# Impulsive partitioning of repulsive energy release, worked for a light leaving atom

## What I want to derive

For the exchange A + BC → AB + C, I suppose that an energy $R$ is stored in a repulsion between B and C at the moment when the new bond AB has formed. I want the shares of $R$ that end up in relative translation of AB and C, in vibration of AB and in rotation of AB. The claim to be proved is

$$E_T=R\sin^2\beta,\qquad E_{\rm vib}=R\cos^2\beta\cos^2\alpha,\qquad E_{\rm rot}=R\cos^2\beta\sin^2\alpha,$$

with $\alpha$ the A–B–C angle at the moment of release and

$$\sin^2\beta=\frac{\mu_{B,C}}{\mu_{AB,C}},\qquad 0<\beta<\frac{\pi}{2}.$$

The reduced masses are

$$\mu_{B,C}=\frac{m_Bm_C}{m_B+m_C},\qquad \mu_{A,B}=\frac{m_Am_B}{m_A+m_B},\qquad \mu_{AB,C}=\frac{(m_A+m_B)m_C}{m_A+m_B+m_C}.$$

## Premises and conventions

1. The nuclei move classically on one potential surface, and I work in the centre-of-mass frame.
2. At $t=0$ all three atoms are at rest. The distance AB equals $r_e$, the minimum of the bond potential $u(r)$, with $u(r_e)=0$. The distance BC equals $d$.
3. The potential is $u(r)+V(s)$, where $r$ is the distance AB and $s$ the distance BC. No force acts between A and C.
4. The repulsion has strength $R$ and range $\ell$:
$$V(s)=R\,w(x),\quad x=\frac{s-d}{\ell},\qquad w(x)=(1-x)^2\ \text{for}\ x<1,\quad w(x)=0\ \text{for}\ x\ge 1.$$
"Sudden" means the limit $\ell\to0$ at fixed $R$.
5. The leaving atom is no heavier than the central one, $m_C\le m_B$, and the energy put into AB is below its dissociation energy.

I use two unit vectors, both taken at $t=0$: $\mathbf e$ points from A to B, and $\mathbf n$ points from C to B. The angle $\alpha$ lies between the directions B→A and B→C, which are $-\mathbf e$ and $-\mathbf n$. Hence

$$\mathbf e\cdot\mathbf n=\cos\alpha,\qquad |\mathbf e\times\mathbf n|=\sin\alpha .$$

The collinear arrangement A–B–C is $\alpha=\pi$.

## Step 1: A receives no impulse during the release

I start from Newton's equations. With $\hat{\mathbf s}$ the current direction from C to B and $\hat{\mathbf r}$ the current direction from A to B,

$$m_A\ddot{\mathbf r}_A=u'(r)\,\hat{\mathbf r},\qquad
m_B\ddot{\mathbf r}_B=-V'(s)\,\hat{\mathbf s}-u'(r)\,\hat{\mathbf r},\qquad
m_C\ddot{\mathbf r}_C=V'(s)\,\hat{\mathbf s}.$$

To take the limit, I scale displacement and time by the range of the force:

$$\mathbf r_i(t)=\mathbf r_i(0)+\ell\,\boldsymbol\xi_i(\theta),\qquad t=\ell\sqrt{\frac{\mu_{B,C}}{R}}\;\theta .$$

An acceleration then becomes $\ddot{\mathbf r}_i=(R/\mu_{B,C}\ell)\,\boldsymbol\xi_i''$, with primes on $\boldsymbol\xi$ for derivatives in $\theta$. Since $V'(s)=(R/\ell)\,w'(x)$, the equations read

$$m_A\boldsymbol\xi_A''=\frac{\ell\mu_{B,C}}{R}\,u'\,\hat{\mathbf r},\qquad
m_B\boldsymbol\xi_B''=-\mu_{B,C}\,w'(x)\,\hat{\mathbf s}-\frac{\ell\mu_{B,C}}{R}\,u'\,\hat{\mathbf r},\qquad
m_C\boldsymbol\xi_C''=\mu_{B,C}\,w'(x)\,\hat{\mathbf s}.$$

The repulsive terms keep their size as $\ell\to0$, while the bond terms carry a factor $\ell$ and a bounded $u'$. The directions also settle: $\mathbf r_B-\mathbf r_C=d\,\mathbf n+\ell(\boldsymbol\xi_B-\boldsymbol\xi_C)$, so $\hat{\mathbf s}\to\mathbf n$ and $x\to\mathbf n\cdot(\boldsymbol\xi_B-\boldsymbol\xi_C)$. The function $w'$ is continuous and piecewise linear, so the right-hand sides are Lipschitz. By continuous dependence on a parameter, the solution on any fixed interval of $\theta$ converges to the solution of the limiting equations.

In the limit $\boldsymbol\xi_A''=0$ with A initially at rest, so A stays at rest throughout the release. This is the precise content of the word "spectator". Subtracting the limiting equations for B and C and projecting on $\mathbf n$ gives

$$x''=-\mu_{B,C}\left(\frac1{m_B}+\frac1{m_C}\right)w'(x)=-w'(x)=2(1-x),\qquad x(0)=x'(0)=0 .$$

Its solution is $x=1-\cos(\sqrt2\,\theta)$. The repulsion ends when $x=1$, at $\theta_1=\pi/(2\sqrt2)$. There $x'=\sqrt2$ is not zero, so the end of the force is crossed cleanly. In real time the release lasts

$$\tau=\frac{\pi\,\ell}{2\sqrt2}\sqrt{\frac{\mu_{B,C}}{R}}\;\longrightarrow\;0,$$

and the displacements are of order $\ell$. The kick therefore leaves $r=r_e$, $\mathbf e$ and $\mathbf n$ unchanged in the limit.

## Step 2: the size of the impulse

The repulsive force on B along $\mathbf n$ is $-V'=(2R/\ell)(1-x)=(2R/\ell)\cos\omega t$, with

$$\omega=\frac1\ell\sqrt{\frac{2R}{\mu_{B,C}}} .$$

Its time integral is

$$p=\int_0^{\pi/2\omega}\frac{2R}{\ell}\cos\omega t\;dt=\frac{2R}{\ell\,\omega}=\sqrt{2\mu_{B,C}R}.$$

The range $\ell$ has dropped out. Energy conservation for the pair gives the same number: with A unmoved, all of $R$ becomes kinetic energy of B and C,

$$R=\frac{p^2}{2m_B}+\frac{p^2}{2m_C}=\frac{p^2}{2\mu_{B,C}} .$$

Directly after the kick the velocities are

$$\mathbf v_A=0,\qquad \mathbf v_B=\frac{p}{m_B}\,\mathbf n,\qquad \mathbf v_C=-\frac{p}{m_C}\,\mathbf n .$$

## Step 3: C does not meet B again

The product energies are fixed by these velocities if the repulsion stays off afterwards. B is now bound to A and may swing back, so this needs a proof.

The centre of mass of AB moves with $\mathbf V_{AB}=p\,\mathbf n/(m_A+m_B)$. Let $\mathbf g=\mathbf v_B-\mathbf v_A$ be the relative velocity inside AB. It starts with magnitude $p/m_B$ at $u=0$. Energy conservation inside AB and $u\ge0$ then give $|\mathbf g|\le p/m_B$ at all later times. Since $\mathbf v_B=\mathbf V_{AB}+\frac{m_A}{m_A+m_B}\mathbf g$,

$$\mathbf n\cdot(\mathbf v_B-\mathbf v_C)\;\ge\;\frac{p}{m_A+m_B}-\frac{m_A}{m_A+m_B}\frac{p}{m_B}+\frac{p}{m_C}
= p\left(\frac1{m_C}-\frac1{m_B}+\frac{2}{m_A+m_B}\right).$$

For $m_C\le m_B$ the right side is positive. The projection of $\mathbf r_B-\mathbf r_C$ on $\mathbf n$ keeps growing, and the distance BC is at least as large as this projection. The repulsion therefore stays off, and the energies of AB and of the relative motion are conserved separately.

## Step 4: the translational share

In the centre-of-mass frame, C carries momentum $-p\,\mathbf n$ and AB as a whole carries $+p\,\mathbf n$. Thus

$$E_T=\frac{p^2}{2(m_A+m_B)}+\frac{p^2}{2m_C}=\frac{p^2}{2\mu_{AB,C}}
=R\,\frac{\mu_{B,C}}{\mu_{AB,C}}=R\sin^2\beta .$$

The physics is in the two reduced masses. The momentum $p$ is set while C pushes against B alone, but the translational energy is counted for C against all of AB. Writing out the masses,

$$\sin^2\beta=\frac{m_B(m_A+m_B+m_C)}{(m_A+m_B)(m_B+m_C)} .$$

The denominator exceeds the numerator by $m_Am_C$, so $\sin^2\beta$ lies between 0 and 1, the angle $\beta$ is real, and

$$\cos^2\beta=\frac{m_Am_C}{(m_A+m_B)(m_B+m_C)} .$$

## Step 5: the internal share

Right after the kick, the bond potential is still zero and the internal energy of AB is the kinetic energy of its relative motion:

$$E_{\rm int}=\frac12\mu_{A,B}\,\frac{p^2}{m_B^2}
=\frac{m_A}{m_B(m_A+m_B)}\,\mu_{B,C}R
=R\,\frac{m_Am_C}{(m_A+m_B)(m_B+m_C)}=R\cos^2\beta .$$

So $E_T+E_{\rm int}=R$, as energy conservation demands. I can read the result as two successive divisions:

$$\cos^2\beta=\underbrace{\frac{m_C}{m_B+m_C}}_{\text{share of }R\text{ given to B}}\times\underbrace{\frac{m_A}{m_A+m_B}}_{\text{part of it internal to AB}} .$$

The first factor is B's share of the kinetic energy when B and C recoil with equal and opposite momenta. The second is the part of B's kinetic energy that does not go into motion of the centre of mass of AB.

## Step 6: vibration and rotation

I now split $E_{\rm int}$. The angular momentum of AB about its own centre of mass is

$$\mathbf J=\mu_{A,B}\,r_e\,\mathbf e\times\mathbf g=\frac{m_A}{m_A+m_B}\,r_e\,p\;\mathbf e\times\mathbf n .$$

It is conserved after the kick. My convention for the rotational energy refers to the equilibrium distance, $E_{\rm rot}=J^2/(2\mu_{A,B}r_e^2)$, and the vibrational energy is the remainder, $E_{\rm vib}=E_{\rm int}-E_{\rm rot}$. Both are then constants of the motion, although the instantaneous radial and angular kinetic energies change as the bond oscillates. Inserting $\mathbf J$,

$$E_{\rm rot}=\frac12\mu_{A,B}\frac{p^2}{m_B^2}\sin^2\alpha=R\cos^2\beta\sin^2\alpha ,$$

$$E_{\rm vib}=\frac12\mu_{A,B}\frac{p^2}{m_B^2}\cos^2\alpha=R\cos^2\beta\cos^2\alpha .$$

The second expression is also $\frac12\mu_{A,B}(\mathbf g\cdot\mathbf e)^2$, the energy of the radial motion at $r_e$. For $\alpha=\pi$ the radial velocity $\mathbf g\cdot\mathbf e=-p/m_B$ is negative: B is driven towards A, the bond is compressed, and no rotation results. For $\alpha=\pi/2$ the kick is perpendicular to the bond and all internal energy is rotational. This proves the claim.

## Step 7: angular momentum balance

The system started at rest, so its total angular momentum must remain zero even when AB rotates. The vector from the centre of mass of AB to C, and its rate of change after the kick, are

$$\boldsymbol\rho=-d\,\mathbf n+\frac{m_A}{m_A+m_B}r_e\,\mathbf e,\qquad
\dot{\boldsymbol\rho}=-\frac{p}{\mu_{AB,C}}\,\mathbf n .$$

The orbital angular momentum is

$$\mathbf L=\mu_{AB,C}\,\boldsymbol\rho\times\dot{\boldsymbol\rho}=-\frac{m_A}{m_A+m_B}\,r_e\,p\;\mathbf e\times\mathbf n=-\mathbf J .$$

The rotation of AB is balanced by the orbital motion of C. The term in $d$ drops out because $\mathbf n\times\mathbf n=0$, so the balance holds for any BC distance at release.

## Step 8: the geometric meaning of β

For the collinear arrangement I use mass-weighted coordinates $q_i=\sqrt{m_i}\,x_i$, with $x_A<x_B<x_C$. In the order A, B, C, the gradients of the two bond lengths are

$$\nabla r=\left(-\frac1{\sqrt{m_A}},\frac1{\sqrt{m_B}},0\right),\qquad
\nabla s=\left(0,-\frac1{\sqrt{m_B}},\frac1{\sqrt{m_C}}\right).$$

The squared cosine of the angle between them is

$$\frac{(\nabla r\cdot\nabla s)^2}{|\nabla r|^2|\nabla s|^2}=\frac{\mu_{A,B}\,\mu_{B,C}}{m_B^2}=\frac{m_Am_C}{(m_A+m_B)(m_B+m_C)}=\cos^2\beta .$$

So $\beta$ is the acute angle between the lines along the two gradients. The kick produces a mass-weighted velocity of squared length $2R$ along $\nabla s$. Its projection on the line of $\nabla r$ is motion of the AB bond and holds $R\cos^2\beta$. The perpendicular part is the separation of AB from C and holds $R\sin^2\beta$.

## Step 9: light leaving atom, and averages over reactive events

From the product form in Step 5, the second factor is below 1, so

$$\cos^2\beta<\frac{m_C}{m_B+m_C},\qquad
\lim_{m_C\to0}\frac{\cos^2\beta}{m_C}=\frac{m_A}{m_B(m_A+m_B)} .$$

A light C therefore takes the release into translation: $\sin^2\beta\to1$ as $m_C\to0$, whatever the angle $\alpha$. The reason is that a light atom carries off most of the kinetic energy at a given momentum, and little is left for B to pass on to the bond.

To pass from single events to a thermal rate, I let $P(R,\alpha)$ be the normalised distribution of release energy and angle among reactive events, each weighted by its contribution to the rate constant. Because $\beta$ depends on the masses alone,

$$\langle E_T\rangle=\sin^2\beta\,\langle R\rangle,\qquad
\langle E_{\rm vib}\rangle=\cos^2\beta\,\langle R\cos^2\alpha\rangle,\qquad
\langle E_{\rm rot}\rangle=\cos^2\beta\,\langle R\sin^2\alpha\rangle .$$

If $R$ and $\alpha$ are independent and the directions are isotropic, with weight $\frac12\sin\alpha$ on $0\le\alpha\le\pi$, then

$$\langle\cos^2\alpha\rangle=\frac12\int_0^\pi\cos^2\alpha\,\sin\alpha\;d\alpha=\frac13 .$$

Vibration then receives one third of the mean internal energy and rotation two thirds.

## Numerical illustration: K + HCl → KCl + H

Here A is K, B is Cl and C is H. I take the masses $m_A$ = 38.964 amu, $m_B$ = 34.969 amu and $m_C$ = 1.0078 amu. The model release energy $R$ = 0.2 eV and the angle $\alpha$ = 120° are assumed, so the energies below belong to this model.

The first division gives Cl a share $m_C/(m_B+m_C)$ = 2.80 % of the release. The second leaves a part $m_A/(m_A+m_B)$ = 52.7 % of that inside KCl. Their product is $\cos^2\beta$ = 0.0148, so $\sin^2\beta$ = 0.9852 and $\beta$ = 83.0°.

| Destination | Formula | Energy / meV | Share of $R$ / % |
|---|---|---|---|
| Translation | $R\sin^2\beta$ | 197.0 | 98.52 |
| KCl vibration | $R\cos^2\beta\cos^2\alpha$ | 0.738 | 0.369 |
| KCl rotation | $R\cos^2\beta\sin^2\alpha$ | 2.21 | 1.11 |

The impulse $p=\sqrt{2\mu_{B,C}R}$ sends the H atom off at $p/m_C$ = 6.10 km/s in the centre-of-mass frame, while KCl recoils at $p/(m_A+m_B)$ = 0.0832 km/s. The kinetic energies of these two motions add up to the translational entry of the table. Changing $\alpha$ would redistribute the internal energy of 2.95 meV between vibration and rotation, but would leave the translational energy as it is.

$m_C$, the mass of the leaving atom, is varied up to $m_B$ in the plot, with $m_A$ = 38.964 amu, $m_B$ = 34.969 amu and $\alpha$ = 120° held fixed. Translation takes nearly all of $R$ for a light leaving atom such as H, marked by the vertical line. A heavier C leaves more for rotation and vibration of AB, but translation keeps the largest share over the whole range.

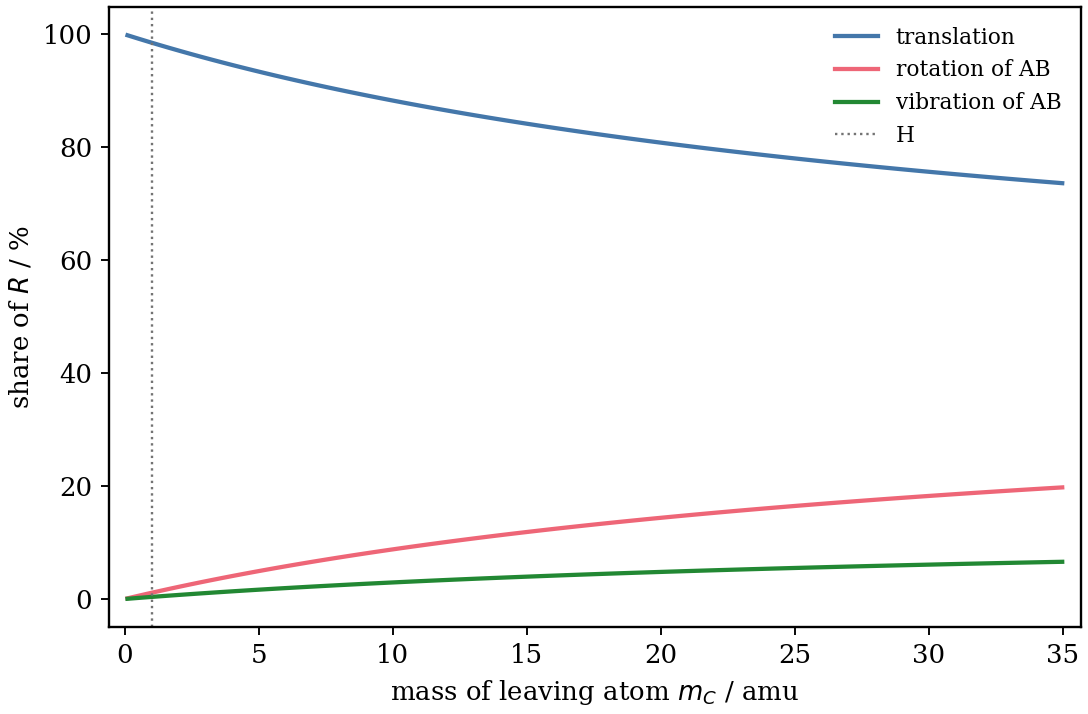

